Dear Marta,

The etch rate of a miscut wafer is set by two motions: terraces sink, and steps sweep sideways. Below is a worked problem that separates them and then traces the step speed back to kinks. The wafer is a model of silicon cut near (111) and etched in KOH. Its rate readings are data set for the problem, and its microscopic parameters are assumed, so the results belong to the model.

THE PROBLEM

Conventions. R is the etch rate measured along the normal of the actual surface. The miscut angle θ is the angle between that surface and the singular (111) face. It is positive for a tilt toward one chosen azimuth and negative for a tilt toward the opposite one. R₀ is the rate of the singular face itself. The step speed v is measured parallel to the terraces and perpendicular to the step edge; it is v₊ for the steps at positive θ and v₋ for those at negative θ.

Readings at T₁ = 333 K:

θ = 0: R = 0.10 nm/s
θ = +2°: R = 0.33 nm/s
θ = −2°: R = 0.24 nm/s

Assumed parameters of the model:

step height h = 0.3 nm
depth of one atomic row, by which a passing kink moves the edge, a = 0.35 nm
kink speed at T₁ on the steps at positive θ, u = 200 nm/s
activation energy of kink-pair nucleation on these steps, E_J = 0.9 eV
activation energy of kink motion on these steps, E_u = 0.5 eV
activation energy of the terrace rate R₀, E₀ = 0.8 eV

Premises. The terraces sink at the rate R₀ whatever the step spacing. Steps on one side of θ = 0 are straight on average, parallel and equally fast, and their speed does not depend on their spacing. Along an edge, kink pairs nucleate at random and independently, at a uniform rate J per length and time. The two kinks of a pair run apart, each at speed u, and kinks of opposite sign annihilate when they meet. The edge is treated as a continuous line. J, u and R₀ follow Arrhenius laws with constant prefactors, while h and a do not change with temperature.

Questions.

(a) Derive R(θ), find v₊ and v₋, and predict R at θ = +3°.
(b) What is the jump in slope at θ = 0, and how well must a nominally singular wafer be aligned if its rate is to exceed R₀ by at most 5 percent?
(c) Derive the kink density and the step speed from J and u. Find both J and the kink density on the steps at positive θ.
(d) Find the activation energy of the step speed, then predict the rate of the +2° wafer at T₂ = 353 K and its apparent activation energy.

SOLUTION

(a) From steps to the rate of a tilted face

Let neighbouring steps be a distance ℓ apart, measured along the terrace. One step of height h per length ℓ produces the tilt, so

|tan θ| = h/ℓ.

Watch one fixed lateral position. Steps pass it at the frequency v/ℓ, and each passage lowers the surface there by h. The steps therefore contribute hv/ℓ = v |tan θ| to the recession measured along the (111) normal. The sinking terraces add R₀, which gives

recession along the (111) normal = R₀ + v |tan θ|.

The mean surface is a plane tilted by θ. When such a plane shifts by some distance along the (111) normal, it shifts by cos θ times that distance along its own normal. Hence

R(θ) = R₀ cos θ + v |sin θ|,

with v = v₊ for θ > 0 and v = v₋ for θ < 0. If the two kinds of step are equally fast, a single speed v_s serves both sides.

The step height has dropped out. At a given θ, steps twice as high are twice as far apart: half as many pass, and each removes twice as much. The rate is unchanged as long as the speed is the same.

Solving for the speed at positive θ,

v₊ = (R − R₀ cos θ)/sin θ
= (0.33 nm/s − 0.0999 nm/s)/0.0349
= 6.59 nm/s.

The reading at negative θ gives in the same way

v₋ = (0.24 nm/s − 0.0999 nm/s)/0.0349
= 4.01 nm/s.

For the wafer at +3° the prediction is

R = (0.10 nm/s)(0.9986) + (6.59 nm/s)(0.0523)
= 0.445 nm/s.

The assumed step height was not needed for any of this. It enters when you ask what passes a given point. On the +2° wafer the spacing is

ℓ = h/tan θ = (0.3 nm)/0.0349 = 8.59 nm,

and the time between two passages is

ℓ/v₊ = (8.59 nm)/(6.59 nm/s) = 1.30 s.

Doubling h would double both the spacing and this time, but not change R.

(b) The cusp and what it asks of your alignment

Differentiate R(θ) on each side of zero. The term R₀ cos θ has zero slope at θ = 0, so the steps alone supply the slopes:

dR/dθ → +v₊ as θ → 0 from above,
dR/dθ → −v₋ as θ → 0 from below.

Since both speeds are positive, the rate rises on either side, and the singular face sits at a local minimum with a sharp point. The jump in slope is

v₊ + v₋ = 10.6 nm/s per radian
= 0.185 nm/s per degree.

With equal speeds it would be 2v_s.

The rate curve comes to a sharp point at θ = 0 and climbs more steeply on the positive side. It shows R(θ) at T₁ = 333 K, with R₀ = 0.10 nm/s, v₊ = 6.59 nm/s and v₋ = 4.01 nm/s, together with the three readings that fix these values. The terrace term R₀ cos θ, drawn alone, stays almost level, so the cusp comes from the steps.

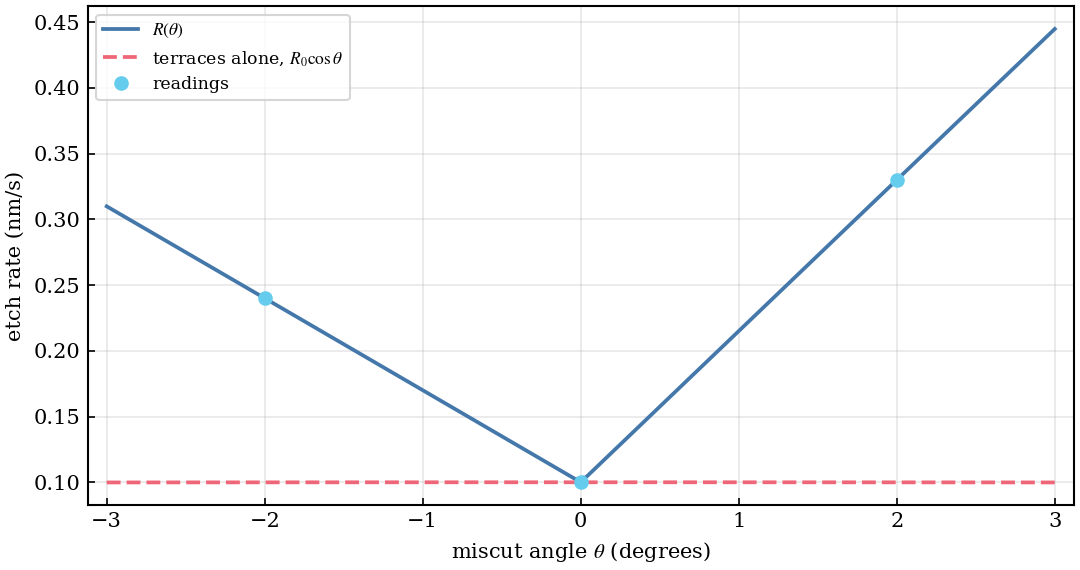

Now the alignment. To first order in a small angle, cos θ = 1 and |sin θ| = |θ|, so the excess rate is

R − R₀ = v |θ|.

The error is linear in the misalignment, whereas a smooth minimum would have made it quadratic. Setting the excess equal to a fraction f of R₀ gives

|θ| = f R₀/v.

The faster steps set the stricter limit, and here those are the steps at positive θ. With f = 5 percent,

θ = f × (0.10 nm/s)/(6.59 nm/s)
= 7.58 × 10⁻⁴ rad = 0.0435°.

If the direction of the residual miscut is unknown, this is the tolerance to use for both signs.

(c) From kinks to the step speed

Nucleation removes a short piece of the outermost row and leaves two ends. One end runs right and the other left, each eating the row as it goes. A right-moving kink disappears when it meets a left-moving kink coming from the neighbouring gap, because the row between them is then gone.

We need the steady density n of kinks of each sign. The expected balance is simple. Opposite kinks approach each other at the relative speed 2u, so if their positions are uncorrelated, they annihilate at the rate 2u n² per length. Equating this to J gives n² = J/(2u). The words "if their positions are uncorrelated" need a proof, and here is one.

Close the edge into a loop of length L that starts straight. Kinks are born and die in pairs, so there are N of each sign at any time. Let p_N be the probability density of finding them at a given set of positions. Try the form

p_N = C n^(2N),

with the same value for all sets of positions, where C is a normalising constant. Three checks decide whether it is steady.

First, between events the kinks merely translate, and a density that is the same everywhere is unchanged by translation.

Second, consider a newborn pair. States with N pairs are fed at the rate J p_(N−1) per length of edge, and the newborn kinks separate at the relative speed 2u. The density just after birth is therefore J p_(N−1)/(2u). It must equal p_N = n² p_(N−1), which requires J = 2u n².

Third, compare loss and gain. Nucleation anywhere on the loop takes states with N pairs away at the rate J L p_N. Annihilation in states with N + 1 pairs restores them at the rate 2u L p_(N+1) = 2u n² L p_N. These balance under the same condition, J = 2u n².

The trial form is thus a steady state. It is also the one that the loop approaches from any start: if no nucleation occurs for a time L/(2u), which has a nonzero probability, every kink has met a partner and the loop is straight again, so all starting states lose their memory.

It remains to take L large. Summing p_N over all positions gives the probability P_N of having N pairs, with

P_N/P_(N−1) = (nL/N)².

This ratio exceeds 1 for N < nL and falls below 1 for N > nL, so the distribution peaks at N = nL. Near the peak the logarithm of the ratio is −2(N − nL)/(nL), which makes the variance of N equal to nL/2 for large L. The relative width then shrinks as 1/√(nL), and the density of each sign tends to

n = √(J/(2u)).

Next, the speed. One kink sweeps a length u per unit time and moves the edge by a over that length. Per length of edge there are n kinks of each sign, so

v = a u (n + n) = 2 a u n = a √(2 J u).

A second route gives the same answer. In a steady state the density equals the birth rate times the mean lifetime τ, so τ = n/J. Each nucleation event then clears a mean length 2uτ of the row, and the edge moves at v = J a (2uτ) = 2 a u n.

Now the numbers for the steps at positive θ. The kink density of each sign is

n = v₊/(2 a u)
= (6.59 nm/s)/[2 (0.35 nm)(200 nm/s)]
= 0.0471 nm⁻¹.

Counting both signs, the mean distance between neighbouring kinks is 1/(2n) = 10.6 nm. The nucleation rate is

J = 2u n²
= 2 (200 nm/s)(0.0471 nm⁻¹)²
= 0.887 nm⁻¹ s⁻¹.

The mean lifetime of a kink is

τ = n/J = 0.0531 s,

and a nucleation event clears on average 2uτ = 21.2 nm of row.

Please note which of these your rate readings can support. Solving the speed formula for the microscopic quantities gives

J u = v²/(2a²).

For a known row depth, the readings fix the product J u, but not the two factors. The values of n and J above rest on the assumed u. If u were twice as large, the same step speed would require half the J and half the kink density. An independent count of kinks would settle it, since u = v/(2an).

(d) Temperature

Write J = J₀ exp(−E_J/(k_B T)) and u = u₀ exp(−E_u/(k_B T)), with J₀ and u₀ constant. Inserting both into v = a √(2 J u),

v = a √(2 J₀ u₀) exp[−(E_J + E_u)/(2 k_B T)].

The activation energy of the step speed is the mean of the two microscopic ones:

E_step = (E_J + E_u)/2
= (0.9 eV + 0.5 eV)/2
= 0.700 eV.

The halves come from the square root, and the square root comes from annihilation in pairs. The kink density follows the difference instead: n = √(J/(2u)) has the activation energy (E_J − E_u)/2 = 0.200 eV.

Between T₁ and T₂ each rate with activation energy E grows by the factor exp(E Δ), where

Δ = (1/k_B)(1/T₁ − 1/T₂) = 1.97 eV⁻¹.

At T₂ this gives

v₊ = (6.59 nm/s) exp[(0.700 eV)(1.97 eV⁻¹)] = 26.3 nm/s,
R₀ = (0.10 nm/s) exp[(0.8 eV)(1.97 eV⁻¹)] = 0.485 nm/s.

The kink density of each sign rises to 0.0699 nm⁻¹. For the +2° wafer,

R = (0.485 nm/s)(0.9994) + (26.3 nm/s)(0.0349)
= 1.40 nm/s.

An Arrhenius plot of this wafer does not show E_step by itself, because R is a sum. Define the apparent activation energy as E_app = −d ln R/d(1/(k_B T)). Differentiating R₀ cos θ + v |sin θ| gives

E_app = [E₀ R₀ cos θ + E_step v |sin θ|]/R.

It is the average of the two energies, weighted by what each process contributes to the rate. At T₁ the steps contribute 69.7 percent of R, and

E_app = 0.730 eV at T₁.

At T₂ the same formula gives 0.735 eV. The apparent energy has risen, since E₀ is larger than E_step and the terrace term has gained weight. The slope drawn through the two temperatures, ln[R(T₂)/R(T₁)]/Δ, is 0.732 eV and lies between the two local values.

To isolate E_step from measurements, subtract first. At each temperature take a singular and a miscut wafer, form v = (R − R₀ cos θ)/|sin θ|, and plot the logarithm of v against 1/T. The terrace term is then gone, and the slope yields (E_J + E_u)/2.

The same subtraction shows how the cusp changes with temperature. Its sharpness relative to the floor, v₊/R₀ on the positive side, goes from 65.9 at T₁ to 54.1 at T₂. In this model the hotter bath gives faster steps but a relatively blunter cusp, because E₀ > E_step. With the opposite order of energies, heating would sharpen it.

RESULTS

(a) R(θ) = R₀ cos θ + v |sin θ|, with v₊ = 6.59 nm/s and v₋ = 4.01 nm/s. At +3°, R = 0.445 nm/s.

(b) The slope jumps by 0.185 nm/s per degree, and the alignment tolerance is 0.0435°.

(c) n = √(J/(2u)) of each sign and v = a √(2 J u). With the assumed a and u, n = 0.0471 nm⁻¹ and J = 0.887 nm⁻¹ s⁻¹.

(d) E_step = (E_J + E_u)/2 = 0.700 eV. The +2° wafer etches at 1.40 nm/s at 353 K, and its apparent activation energy is 0.730 eV at 333 K.

Yours,
Henrik